When a linear molecule must align to pass a narrow window, its hop rate falls by a factor $f$, even if the lowest barrier is unchanged. In classical transition-state theory, $f$ is the Boltzmann-weighted share of orientations available at the window, relative to free rotation in the cage. The example is a model O₂ molecule in a silica-like network. Tilting its axis by $\theta$ from the window normal costs $\kappa\theta^2/2$, where the stiffness $\kappa$ is an assumed value, and either end may lead.

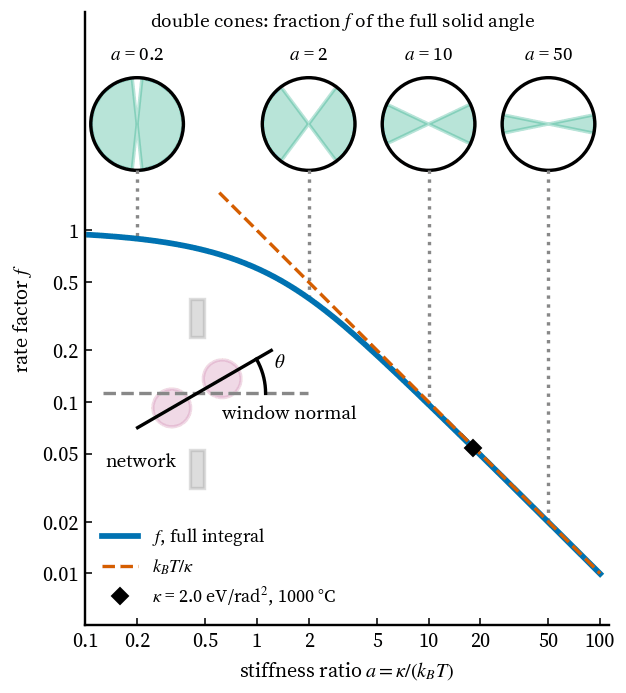

**Scaling.** On the right of the figure the blue curve becomes a straight line that drops one decade in $f$ for each decade in $a=\kappa/(k_BT)$. There

$$f\simeq \frac{k_BT}{\kappa}.$$

The double cones show where the exponent comes from. Each cone pair covers the fraction $f$ of all directions, as a sharp-edged equivalent of the smooth Boltzmann weight. From $a=10$ to $a=50$ the opening angle shrinks only by about $\sqrt5$, but a narrow cone's solid angle goes as the square of its opening. Two independent tilt directions each contribute a factor proportional to $a^{-1/2}$.

**Slope as energy.** The steepness of the blue curve is itself a thermal average:

$$-\frac{d\ln f}{d\ln a}=\frac{U}{k_BT},$$

where $U$ is the mean tilt energy of molecules at the window. Between $a=1$ and $a=2$ the curve falls from about 0.6 to 0.4, so $U/k_BT\approx\ln(1.5)/\ln2\approx0.6$. On the straight part the ratio approaches 1, the equipartition value for two harmonic tilts.

If $\kappa$ and the attempt frequency do not depend on temperature, $U$ adds directly to the apparent activation energy. At the black diamond this addition is close to $k_BT=0.11$ eV. The reciprocal of the diamond's height gives the accompanying slowdown, compared with a window of equal minimum barrier and no orientational preference.

**Application to a slit.** Suppose the molecule may turn freely within the plane of a slit, and only a tilt $\psi$ out of that plane costs energy, $\kappa\psi^2/2$. One direction is now stiff instead of two. Averaging over solid angle gives, for large $a$,

$$f_{\text{slit}}\simeq\frac12\int_{-\infty}^{\infty}e^{-a\psi^2/2}\,d\psi=\sqrt{\frac{\pi}{2a}}.$$

Drawn on the same axes, this line would fall only half a decade per decade, and the mean tilt energy would be $k_BT/2$. At $a=50$ it gives $f_{\text{slit}}\approx0.18$, about nine times the height at which the rightmost dotted line meets the blue curve. For equal stiffness and minimum barrier, the number of constrained tilts thus sets both the size of the alignment penalty and its temperature dependence: $f\propto T$ for the round window, $f\propto T^{1/2}$ for the slit.